\section{Trapped charge and centroid from bipolar tunnelling shifts}

A tunnel-oxide capacitor is stressed with a constant positive current and traps electrons in its oxide. Two voltage shifts, one for electron injection from the silicon and one for injection from the gate, determine the trapped electron number per area $N$ and its mean distance $\bar x$ from the silicon:
\begin{equation}
N=\frac{\varepsilon\,(\Delta V_s+\Delta V_g)}{q\,t},\qquad
\frac{\bar x}{t}=\frac{\Delta V_g}{\Delta V_s+\Delta V_g}.
\label{eq:result}
\end{equation}
Here $t$ is the oxide thickness, $\varepsilon$ its permittivity and $q>0$ the elementary charge.

\subsection{Conventions and premises}

The coordinate $y$ runs from the silicon interface at $y=0$ to the gate interface at $y=t$. A positive current flows from the gate through the oxide into the silicon, so the gate is positive and electrons enter the oxide from the silicon. The electrode that emits electrons is called the cathode. Subscript $s$ denotes silicon injection and subscript $g$ gate injection. $V_s$ and $V_g$ are the magnitudes of the oxide voltage in the two cases, and $\Delta$ denotes the value after stress minus the value before stress.

The derivation uses these premises:
\begin{enumerate}
\item The capacitor is planar and laterally uniform, and $\varepsilon$ is constant across the oxide.
\item The oxide is free of charge before stress. After stress it contains trapped electrons with volume density $n(y)\ge 0$ and no other charge. The charge of electrons in transit is left out.
\item Current is injected by Fowler--Nordheim tunnelling. Image forces are left out.
\item No trapped charge lies between either interface and the point where electrons injected there leave the barrier.
\item For each polarity the current density is the same before and after stress. The gate-injection reading leaves $n(y)$ unchanged.
\item For each polarity, the part of the applied voltage that drops outside the oxide is the same before and after stress.
\end{enumerate}
By the last premise, the shift in the magnitude of the applied gate voltage equals the shift in the magnitude of the oxide voltage.

The trapped electron number per area and the centroid are defined by
\begin{equation}
N=\int_0^t n(y)\,dy,\qquad
\bar x=\frac{1}{N}\int_0^t y\,n(y)\,dy .
\label{eq:moments}
\end{equation}
For a thin sheet at distance $x$ from the silicon, $\bar x=x$.

\subsection{Step 1: oxide voltage for silicon injection}

Let $\mathcal E(y)$ be the electric field component along $+y$. The charge density is $-q\,n(y)$, so Gauss's law reads
\begin{equation}
\frac{d\mathcal E}{dy}=-\frac{q\,n(y)}{\varepsilon}.
\label{eq:gauss}
\end{equation}
With a positive gate the field points from gate to silicon, and $\mathcal E<0$. Its magnitude $F=-\mathcal E$ therefore grows with $y$. Let $F_s$ be the magnitude at the cathode, $y=0$. Integrating Eq.~\eqref{eq:gauss} from there gives
\begin{equation}
F(y)=F_s+\frac{q}{\varepsilon}\int_0^y n(u)\,du .
\label{eq:fields}
\end{equation}
The oxide voltage is the integral of this magnitude:
\begin{equation}
V_s=F_s\,t+\frac{q}{\varepsilon}\int_0^t dy\int_0^y du\;n(u).
\end{equation}
The double integral covers the region $0<u<y<t$. If $y$ is integrated first at fixed $u$, it runs from $u$ to $t$ and contributes the length $t-u$. Hence
\begin{equation}
V_s=F_s\,t+\frac{q}{\varepsilon}\int_0^t (t-u)\,n(u)\,du
=F_s\,t+\frac{qN(t-\bar x)}{\varepsilon},
\label{eq:vs}
\end{equation}
where the last form follows from Eq.~\eqref{eq:moments}.

\subsection{Step 2: oxide voltage for gate injection}

With a negative gate the field points from silicon to gate, and $\mathcal E>0$. The cathode is now at $y=t$, where the magnitude is $F_g$. Integrating Eq.~\eqref{eq:gauss} from $y$ to $t$ gives
\begin{equation}
\mathcal E(y)=F_g+\frac{q}{\varepsilon}\int_y^t n(u)\,du .
\label{eq:fieldg}
\end{equation}
The magnitude of the oxide voltage is the integral of $\mathcal E$ over the oxide. At fixed $u$ the variable $y$ runs from $0$ to $u$ and contributes the length $u$, so that
\begin{equation}
V_g=F_g\,t+\frac{q}{\varepsilon}\int_0^t u\,n(u)\,du
=F_g\,t+\frac{qN\bar x}{\varepsilon}.
\label{eq:vg}
\end{equation}
In both polarities the trapped electrons raise the field between themselves and the anode. The extra voltage is therefore weighted by the distance from the charge to the anode: $t-\bar x$ for silicon injection and $\bar x$ for gate injection.

\subsection{Step 3: fixed current means fixed cathode field}

Let $z$ be the distance from the cathode, $F_c$ the field magnitude at the cathode ($F_s$ or $F_g$), and $\Phi$ the barrier height measured from the injection energy. By premise 4 the field equals $F_c$ up to the barrier exit. The barrier there is the triangle $\Phi-qF_cz$, which ends at
\begin{equation}
z_c=\frac{\Phi}{qF_c}.
\label{eq:exit}
\end{equation}
Beyond $z_c$, Eqs.~\eqref{eq:fields} and \eqref{eq:fieldg} show that the field magnitude is at least $F_c$. The potential energy keeps falling towards the anode, so the electron meets no second barrier.

For an effective mass $m^*$ in the oxide, the WKB exponent comes from the forbidden region $0<z<z_c$. With the substitution $w=\Phi-qF_cz$ it is
\begin{equation}
\frac{2}{\hbar}\int_0^{z_c}\!\sqrt{2m^*(\Phi-qF_cz)}\;dz
=\frac{2\sqrt{2m^*}}{\hbar qF_c}\int_0^{\Phi}\!\sqrt{w}\;dw
=\frac{B}{F_c},\qquad
B=\frac{4\sqrt{2m^*}\,\Phi^{3/2}}{3\hbar q}.
\label{eq:wkb}
\end{equation}
The Fowler--Nordheim law for the current density, with $m_e$ the free-electron mass, is
\begin{equation}
J=A F_c^2\,e^{-B/F_c},\qquad
A=\frac{q^3m_e}{16\pi^2\hbar\,m^*\Phi}.
\label{eq:fn}
\end{equation}
Its derivative,
\begin{equation}
\frac{dJ}{dF_c}=A\,(2F_c+B)\,e^{-B/F_c},
\end{equation}
is positive for $F_c>0$. A given $J$ therefore belongs to one value of $F_c$. Since $J$ is the same before and after stress in each polarity, so are $F_s$ and $F_g$. The two polarities may be read at different currents, because $F_s$ and $F_g$ need not be equal.

\subsection{Step 4: solve for charge and centroid}

Before stress $n=0$, and the oxide voltages are $F_st$ and $F_gt$. Subtracting them from Eqs.~\eqref{eq:vs} and \eqref{eq:vg} leaves
\begin{equation}
\Delta V_s=\frac{qN(t-\bar x)}{\varepsilon},\qquad
\Delta V_g=\frac{qN\bar x}{\varepsilon}.
\label{eq:shifts}
\end{equation}
In the sum the centroid cancels:
\begin{equation}
\Delta V_s+\Delta V_g=\frac{qNt}{\varepsilon}.
\label{eq:sum}
\end{equation}
Solving for $N$ gives the first part of Eq.~\eqref{eq:result}. Dividing the second shift in Eq.~\eqref{eq:shifts} by Eq.~\eqref{eq:sum} cancels $qN/\varepsilon$ and gives the second part.

\subsection{Consequences}

\paragraph{Two moments.} The shifts depend on $n(y)$ through $N$ and $\bar x$. Two distributions that share these values give the same pair of shifts, so the pair does not determine the width of the distribution.

\paragraph{Consistency condition.} Let $z_s$ and $z_g$ be the exit distances of Eq.~\eqref{eq:exit} for the two polarities. Premise 4 places all trapped charge between $z_s$ and $t-z_g$, and hence also its centroid:
\begin{equation}
z_s<\bar x<t-z_g .
\label{eq:window}
\end{equation}
An extracted centroid outside this window contradicts the premises. For a single thin sheet, a centroid inside the window is sufficient for premise 4. For a broad distribution it is a necessary condition.

\paragraph{One polarity alone.} The voltage recorded during the positive-current stress gives $\Delta V_s$, which fixes the product $N(t-\bar x)$. Because $t-\bar x<t$, it yields the lower bound $N>\varepsilon\,\Delta V_s/(qt)$. If the charge is placed at mid-oxide without a gate-injection reading, the estimate is $N_{\rm mid}=2\varepsilon\,\Delta V_s/(qt)$, and
\begin{equation}
\frac{N_{\rm mid}}{N}=\frac{2\,\Delta V_s}{\Delta V_s+\Delta V_g}
=2\left(1-\frac{\bar x}{t}\right).
\label{eq:mid}
\end{equation}

\paragraph{Reading errors.} Let the two shifts have independent errors with the same standard deviation $\sigma$, and let $t$ and $\varepsilon$ be known. Since $N$ is proportional to the sum of the shifts,
\begin{equation}
\frac{\sigma_N}{N}=\frac{\sqrt2\,\sigma}{\Delta V_s+\Delta V_g}.
\label{eq:errn}
\end{equation}
The derivatives of $\bar x$ with respect to $\Delta V_s$ and $\Delta V_g$ are $-t\,\Delta V_g/(\Delta V_s+\Delta V_g)^2$ and $t\,\Delta V_s/(\Delta V_s+\Delta V_g)^2$. To first order in $\sigma$, adding the two contributions in quadrature gives
\begin{equation}
\sigma_{\bar x}=t\,\sigma\,
\frac{\sqrt{\Delta V_s^2+\Delta V_g^2}}{(\Delta V_s+\Delta V_g)^2}.
\label{eq:errx}
\end{equation}

\subsection{Numerical illustration}

Consider a model tunnel-oxide capacitor with $t$ = 10 nm and an assumed relative permittivity of 3.9. It is stressed with a constant positive current density of 0.01 A/cm$^2$. The gate-injection readings before and after stress use the same magnitude of current density. The model readings are $\Delta V_s$ = 0.45 V and $\Delta V_g$ = 0.31 V. The trapped charge is modelled as a thin sheet.

\textbf{Charge.} The shifts add up to 0.76 V. Equation~\eqref{eq:result} gives $N$ = 0.0164 nm$^{-2}$, which is 164 electrons on a square of side 100 nm.

\textbf{Centroid.} The ratio of shifts is $\bar x/t$ = 0.408, so the sheet lies 4.08 nm from the silicon and 5.92 nm from the gate.

\textbf{Check of the premises.} For both electrodes the model uses an assumed barrier height of 3.1 eV and an assumed effective mass of 0.4 free-electron masses. Solving Eq.~\eqref{eq:fn} for the given current density yields a cathode field of 1.01 V/nm. By Eq.~\eqref{eq:exit} the electrons leave the barrier 3.06 nm from the cathode. The sheet is farther than this from both interfaces, so Eq.~\eqref{eq:window} is satisfied.

\textbf{Check of the shifts.} The sheet raises the field on its anode side by $qN/\varepsilon$ = 0.0760 V/nm. For silicon injection this increase extends over 5.92 nm and adds 0.45 V. For gate injection it extends over 4.08 nm and adds 0.31 V. These are the two readings.

On the cathode side of the sheet the field keeps its value from before stress, and on the anode side it is higher, so the raised part is wider for silicon injection than for gate injection. The curves give the field magnitude across the oxide for both polarities, with $t$ = 10 nm, a current density of magnitude 0.01 A/cm$^2$ and the sheet of $N$ = 0.0164 nm$^{-2}$ at $\bar x$ = 4.08 nm. The area between each curve and the level before stress is the voltage shift for that polarity, and the vertical lines mark the barrier exits, between which the sheet lies.

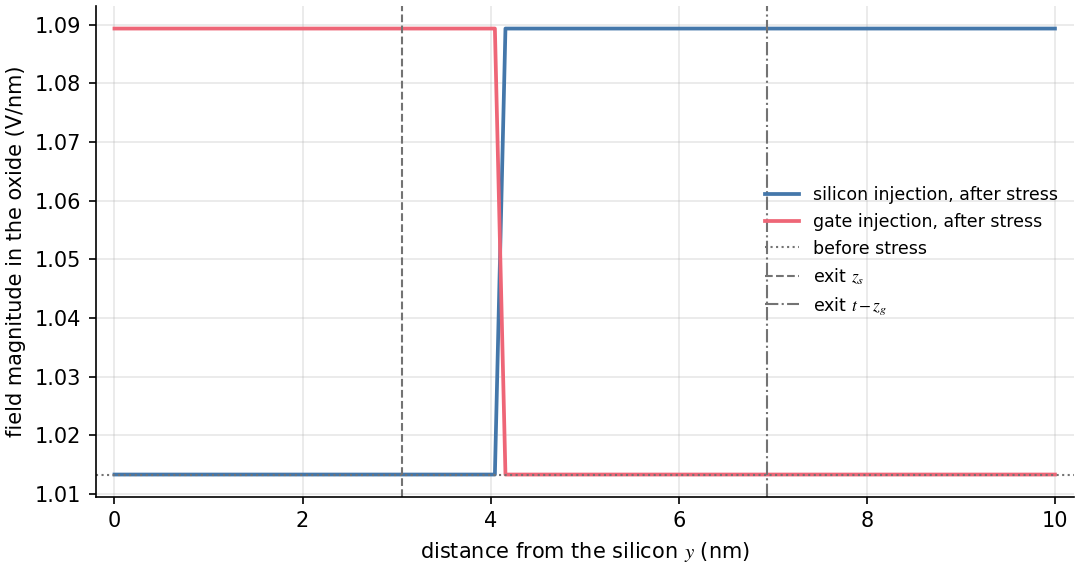

\textbf{Errors.} With an assumed standard deviation of 10 mV for each shift, Eqs.~\eqref{eq:errn} and \eqref{eq:errx} give a relative uncertainty of 1.9\% in $N$ and an uncertainty of 0.095 nm in $\bar x$.

\textbf{Comparison with one polarity.} Placing the charge at mid-oxide and using $\Delta V_s$ alone would give 1.18 times the charge found from both readings, in accordance with Eq.~\eqref{eq:mid}.